# Shortest-path bound on the number of finite transmission zeros

**Claim.** Let $n$ resonators be joined by frequency-independent couplings, and let the shortest coupling path from source to load pass through $m$ resonators. If the transmission does not vanish identically, it has at most $n-m$ finite zeros, counted with multiplicity in the complex plane of the frequency variable. A network with $n$ finite zeros therefore has a direct source-load coupling.

## 1. Premises and conventions

**Nodes.** The network has a source node $S$, resonator nodes $1,\dots,n$ and a load node $L$. Node voltages $V$ and the normalised source current $J$ obey

$$N(x)\,V=J\,e_S ,$$

where $e_S$ is the unit vector of node $S$: current is injected at the source alone. The terminations are part of $N$.

**Frequency variable.** The variable $x$ enters the resonator rows through the diagonal alone:

$$N_{ii}=d_i\,x+k_{ii},\qquad d_i\neq 0,\qquad i=1,\dots,n .$$

All off-diagonal entries, including those to $S$ and $L$, are constants, with $N_{ij}=N_{ji}$. This is the meaning of "frequency-independent couplings". The diagonal entries $N_{SS}$ and $N_{LL}$ may depend on frequency in any way that keeps them finite at finite $x$.

**Paths.** Two nodes are adjacent if the entry between them is nonzero. A path from $S$ to $L$ visits no node twice. Its length $k$ is the number of resonators on it, so a direct source-load coupling is a path with $k=0$. The smallest $k$ over all paths is $m$.

**Two networks of this form.**

- *Low-pass prototype.* Each resonator is a unit shunt capacitance with a constant susceptance, and the couplings are ideal admittance inverters. Dividing the nodal admittance matrix by $j$ gives $x=\Omega$, $d_i=1$ and constant couplings.
- *Capacitively coupled tanks.* Each resonator node has an inductor $L_i$ to ground, and all other elements between nodes, or from a resonator node to ground, are capacitors. With time factor $e^{j\omega t}$,

$$Y_{ii}=j\omega C_{ii}+\frac{1}{j\omega L_i},\qquad Y_{ij}=-j\omega C_{ij}.$$

Here $C_{ii}$ is the sum of all capacitors that meet at node $i$. Division by $j\omega$ gives

$$N_{ii}=C_{ii}-\frac{\lambda}{L_i},\qquad N_{ij}=-C_{ij},\qquad \lambda=\frac1{\omega^2}.$$

So $x=\lambda$ and $d_i=-1/L_i$. A capacitor's admittance depends on $\omega$, yet after the division it is a constant coupling, with no narrow-band approximation. A port conductance $G$ adds $G/(j\omega)$ to $N_{SS}$ or $N_{LL}$, which the premises allow.

## 2. Transmission as a quotient

Let $\Delta=\det N$, not identically zero. The adjugate formula for the inverse gives

$$\frac{V_L}{J}=(N^{-1})_{LS}=\frac{P(x)}{\Delta},\tag{1}$$

where $P$ is the cofactor of the entry $N_{SL}$. It is the signed minor left when row $S$ and column $L$ are deleted.

The deletion removes both $N_{SS}$ and $N_{LL}$. Hence $P$ does not depend on the terminations, and it is a polynomial in $x$.

**Finite transmission zeros** are the finite roots of $P$, counted with multiplicity. At a root with $\Delta\neq0$ the load voltage vanishes. Where $P\neq0$ and $\Delta$ is finite and nonzero, it does not vanish. A root shared by $P$ and $\Delta$ may cancel in (1), which can lower the number of zeros of the quotient but cannot raise it. An upper bound on the degree of $P$ therefore bounds both counts.

## 3. Path expansion of the numerator

**Step 1: select permutations.** The Leibniz formula reads

$$\Delta=\sum_\sigma \operatorname{sgn}(\sigma)\prod_i N_{i\,\sigma(i)} ,$$

with $\sigma$ running over the permutations of all $n+2$ nodes. Laplace expansion along row $S$ identifies $P$ as the coefficient of $N_{SL}$ in this sum, when each matrix position is treated as separate. Therefore

$$P=\sum_{\sigma(S)=L}\operatorname{sgn}(\sigma)\prod_{i\neq S}N_{i\,\sigma(i)} .\tag{2}$$

**Step 2: isolate the cycle through $S$.** Each $\sigma$ in (2) contains one cycle of the form

$$S\to L\to i_k\to i_{k-1}\to\dots\to i_1\to S ,$$

with distinct resonators $i_1,\dots,i_k$ and $0\le k\le n$. Apart from the removed factor $N_{SL}$, this cycle contributes

$$W(p)=N_{L i_k}\,N_{i_k i_{k-1}}\cdots N_{i_1 S}.$$

For $k=0$ this is $W=N_{LS}$. The product is nonzero exactly when $p=(S,i_1,\dots,i_k,L)$ is a path of the network.

**Step 3: collect signs.** The cycle has $k+2$ members, so its sign is $(-1)^{k+1}$. The rest of $\sigma$ is an arbitrary permutation of the set $Q(p)$ of resonators off the path. Signs multiply over disjoint cycles, and the sum over permutations of $Q(p)$ is the determinant of the submatrix $N_{Q(p)}$.

**Result.**

$$\boxed{P(x)=\sum_{p}(-1)^{k(p)+1}\,W(p)\,\det N_{Q(p)}(x)}\tag{3}$$

The determinant of an empty matrix is 1.

**Written out for $n=2$.** The direct path, two paths through one resonator and two paths through both give

$$\begin{aligned}P={}&-N_{LS}\,(N_{11}N_{22}-N_{12}^2)\\&+N_{L1}N_{1S}\,N_{22}+N_{L2}N_{2S}\,N_{11}\\&-N_{L2}N_{21}N_{1S}-N_{L1}N_{12}N_{2S}.\end{aligned}$$

## 4. Degree count

**Degree of one term.** In $\det N_Q$ the variable $x$ occurs on the diagonal alone. A permutation of $Q$ that is not the identity moves at least two elements, so its product has degree at most $|Q|-2$. The identity gives $\prod_{i\in Q}(d_i x+k_{ii})$. Hence

$$\det N_Q(x)=\Big(\prod_{i\in Q}d_i\Big)x^{|Q|}+\text{lower powers}.\tag{4}$$

All $d_i$ are nonzero, so the degree is exactly $|Q|$.

**Degree of the sum.** A path of length $k$ leaves $|Q|=n-k$ resonators, and $W(p)$ is constant. Its term in (3) has degree $n-k$. Since $k\ge m$ for every path,

$$\boxed{\deg P\le n-m .}\tag{5}$$

A nonzero polynomial of degree at most $n-m$ has at most $n-m$ roots, counted with multiplicity. This proves the bound.

**No path.** If no path connects $S$ to $L$, the sum (3) is empty and $P\equiv0$. This case is excluded by the premise that the transmission does not vanish identically.

## 5. When the bound is attained

The shortest paths alone contribute to the power $x^{n-m}$. From (3) and (4) its coefficient is

$$p_{n-m}=(-1)^{m+1}\sum_{k(p)=m}W(p)\prod_{i\in Q(p)}d_i .\tag{6}$$

**One shortest path.** The sum has one nonzero term, so $\deg P=n-m$ and the number of finite zeros equals $n-m$.

**Several shortest paths.** The terms may cancel. Take $n=2$, $d_1=d_2=1$, no coupling between the resonators and no direct coupling. Let $N_{1S}=N_{2S}=a$ and $N_{L1}=-N_{L2}=b$. Then

$$P=ab\,(x+k_{22})-ab\,(x+k_{11})=ab\,(k_{22}-k_{11}).$$

Here $m=1$ and $n-m=1$. For $k_{11}\neq k_{22}$ and nonzero $a,b$ the numerator is a nonzero constant, and there is no finite zero. The claim must therefore say "at most".

**Direct coupling.** If $P$ has $n$ roots and is not identically zero, (5) gives $n\le n-m$, so $m=0$ and $N_{LS}\neq0$. Conversely, with $N_{LS}\ne0$ the direct path is the one path of length zero, and

$$p_n=-N_{LS}\prod_{i=1}^n d_i\neq0 .$$

So $n$ finite zeros occur if and only if source and load are directly coupled. The equivalence counts complex zeros as well as real ones. It does not place all $n$ zeros on the real frequency axis.

**One bridge across a chain.** Number $S$ as 0 and $L$ as $n+1$, couple neighbours in a chain, and add one coupling between nodes $i$ and $i+r$ with $r\ge2$. The bridge skips $r-1$ resonators, so the unique shortest path has $m=n-r+1$ and there are

$$n-m=r-1$$

finite zeros.

For $n=4$, a bridge $b$ between resonators 1 and 4, unit port couplings, inner chain couplings $a$ and all $N_{ii}=x$, equation (3) gives

$$P=-\big[b\,(x^2-a^2)+a^3\big].$$

The two zeros satisfy $x^2=a^2-a^3/b$. They are real and distinct for $b<0$ with $a>0$, and imaginary for $0<b<a$: the coupling graph fixes their number, while the coupling values fix their positions.

## 6. Zeros at infinite $x$

For this section let $N_{SS}$ and $N_{LL}$ also be constants, with

$$\delta=N_{SS}N_{LL}-N_{SL}N_{LS}\neq0 .$$

In the Leibniz sum for $\Delta$, the power $x^n$ requires every resonator to be a fixed element. The permutations that remain act on $S$ and $L$ and supply the factor $\delta$. Thus $\Delta=\delta\,(\prod_{i=1}^n d_i)\,x^n+\dots$, and division of (6) by this leading term gives

$$\lim_{x\to\infty}x^m\,\frac{P}{\Delta}=\frac{(-1)^{m+1}}{\delta}\sum_{k(p)=m}\frac{W(p)}{\prod_{i\in p}d_i} .\tag{7}$$

The products in (7) run over the resonators on the path. If the sum is nonzero, the transmission falls as $x^{-m}$: there are $m$ zeros at infinity and $n-m$ finite ones. If the sum cancels, it falls faster.

## 7. Where frequency independence is used

Step (5) needs a constant $W(p)$. Let one tank be coupled to the source by a capacitor $C_a$ in parallel with an inductor $L_a$, and to the load by a capacitor $C_b$. In the variable $\lambda$,

$$N_{1S}=-\left(C_a-\frac{\lambda}{L_a}\right),\qquad N_{L1}=-C_b .$$

With no direct coupling, (3) gives

$$P=C_b\left(C_a-\frac{\lambda}{L_a}\right),$$

with a root at $\lambda=L_aC_a$. Here $n=m=1$, so $n-m=0$, yet there is one finite zero. The coupling itself resonates, which the premises exclude.

## 8. Triplet of tanks with a 1-3 capacitor

**Network.** Three tanks are coupled in the chain $S$-1-2-3-$L$. Port capacitors $C_a$ and $C_b$ join $S$ to 1 and 3 to $L$; capacitors $C_{12}$ and $C_{23}$ join neighbours; $C_{13}$ bridges tank 2. The inductors have no mutual coupling, and the tanks have no loss.

**Count.** The paths are $S$-1-3-$L$ with $k=2$ and $S$-1-2-3-$L$ with $k=3$. So $n=3$, $m=2$, and the single shortest path gives exactly one finite zero in $\lambda$.

**Numerator.** Equation (3) has two terms:

$$P=-(-C_b)(-C_{13})(-C_a)\left(C_{22}-\frac{\lambda}{L_2}\right)+(-C_b)(-C_{23})(-C_{12})(-C_a).$$

Collecting signs,

$$P=C_aC_b\left[C_{13}\left(C_{22}-\frac{\lambda}{L_2}\right)+C_{12}C_{23}\right].\tag{8}$$

**Position.** Setting (8) to zero gives

$$\lambda_z=L_2\left(C_{22}+\frac{C_{12}C_{23}}{C_{13}}\right).$$

Let $f_2=1/(2\pi\sqrt{L_2C_{22}})$ be the frequency of tank 2 with its neighbours grounded. With $\lambda_z=1/(2\pi f_z)^2$,

$$\boxed{f_z=\frac{f_2}{\sqrt{1+\dfrac{C_{12}C_{23}}{C_{13}C_{22}}}}}\tag{9}$$

All capacitances are positive, so $f_z$ is real and lies below $f_2$.

**Check from the node equations.** Set $V_L=0$. With no injected current at $L$, its equation reads $-C_bV_3=0$, so $V_3=0$. The equation of node 3 then gives $V_2=-(C_{13}/C_{23})V_1$. The equation of node 2 is

$$-C_{12}V_1+\left(C_{22}-\frac{\lambda}{L_2}\right)V_2=0 .$$

Inserting $V_2$ for $V_1\neq0$ reproduces the bracket in (8). At $f_z$ the currents that reach node 3 through $C_{13}$ and $C_{23}$ cancel.

**Change of path length.** For $C_{13}=0$ the shortest path has $m=3$, and $P=C_aC_bC_{12}C_{23}$ has no root. If instead a capacitor $C_{SL}$ is added from source to load, then $m=0$, and the leading term of $P$ is $-C_{SL}\lambda^3/(L_1L_2L_3)$: three zeros in the complex $\lambda$ plane.

## 9. Numerical illustration

**Model.** The tanks are tuned to $f_0=$ 5 GHz. The following values are assumed:

- each tank inductor: 0.5 nH;
- port resistances $R=1/G$: 50 Ω;
- $C_a=C_b$: 300 fF;
- $C_{12}=C_{23}$: 100 fF;
- $C_{13}$: 20 fF.

Each total node capacitance is set to

$$C_t=\frac{1}{(2\pi f_0)^2L},$$

which is 2.03 pF. The capacitors to ground are then 1.61 pF at nodes 1 and 3, and 1.83 pF at node 2.

**Zero.** With $C_{22}=C_t$ and $f_2=f_0$, equation (9) gives

$f_z=$ 4.478 GHz,

which is 522 MHz below the tank frequency.

**Transmission.** Let $I_S$ be the Norton current of the source. The incident voltage wave is $I_S/(2G)$, and the voltage at the matched load is the transmitted wave, so $S_{21}=2GV_L/I_S$. The division of the node equations by $j\omega$ makes $J=I_S/(j\omega)$. With (1),

$$S_{21}=\frac{2G}{j\omega}\,\frac{P}{\Delta}.$$

The full determinant $\Delta$ of the five-node matrix, with $N_{SS}=N_{LL}=C_a+G/(j\omega)$, gives the values below. In the comparison column $C_{13}$ is removed and the ground capacitors at nodes 1 and 3 are enlarged by the same amount, so that every node total stays at $C_t$.

| Frequency (GHz) | $\lvert S_{21}\rvert$ with $C_{13}$ (dB) | $\lvert S_{21}\rvert$ without $C_{13}$ (dB) |
|---|---|---|
| 4 | -55.8 | -58.0 |
| 4.5 | -61.4 | -35.2 |
| 5 | -0.4 | -0.9 |
| 5.5 | -16.7 | -21.4 |

At 4.5 GHz, close to the zero, the bridge lowers the transmission. At 4 GHz and 5.5 GHz it raises it. The model triplet has one transmission zero at positive finite frequency, as $n-m=3-2=1$ requires.

Adding $C_{13}$ shortens the shortest path from three resonators to two and so creates one finite zero. The plot shows $\lvert S_{21}\rvert$ against frequency with and without this capacitor, for the inductors, port resistances and other coupling capacitors assumed above and with every node total held at $C_t$. With the bridge the transmission has a notch at $f_z=$ 4.478 GHz, below the passband; without it there is no notch.

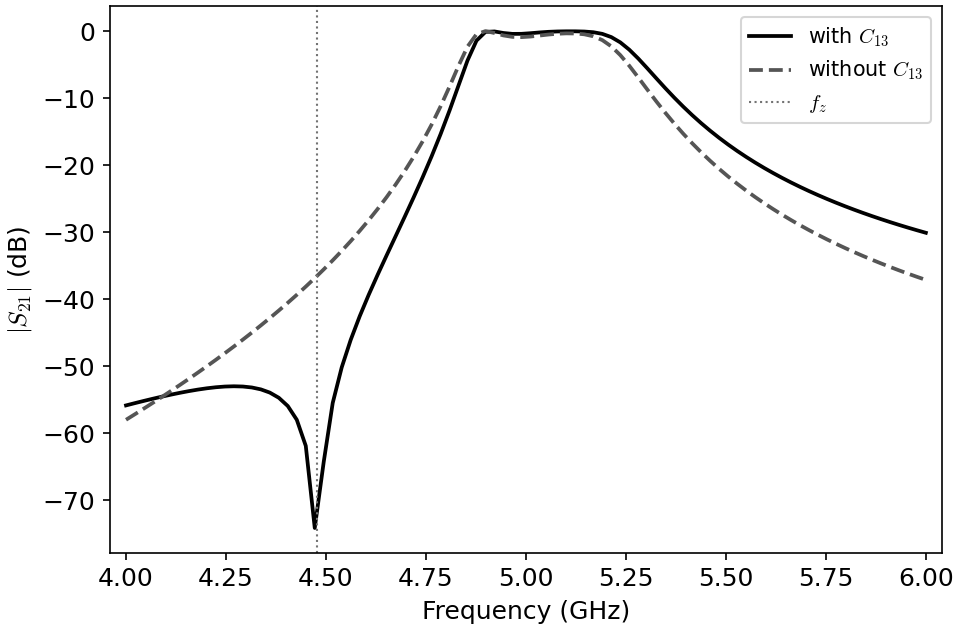

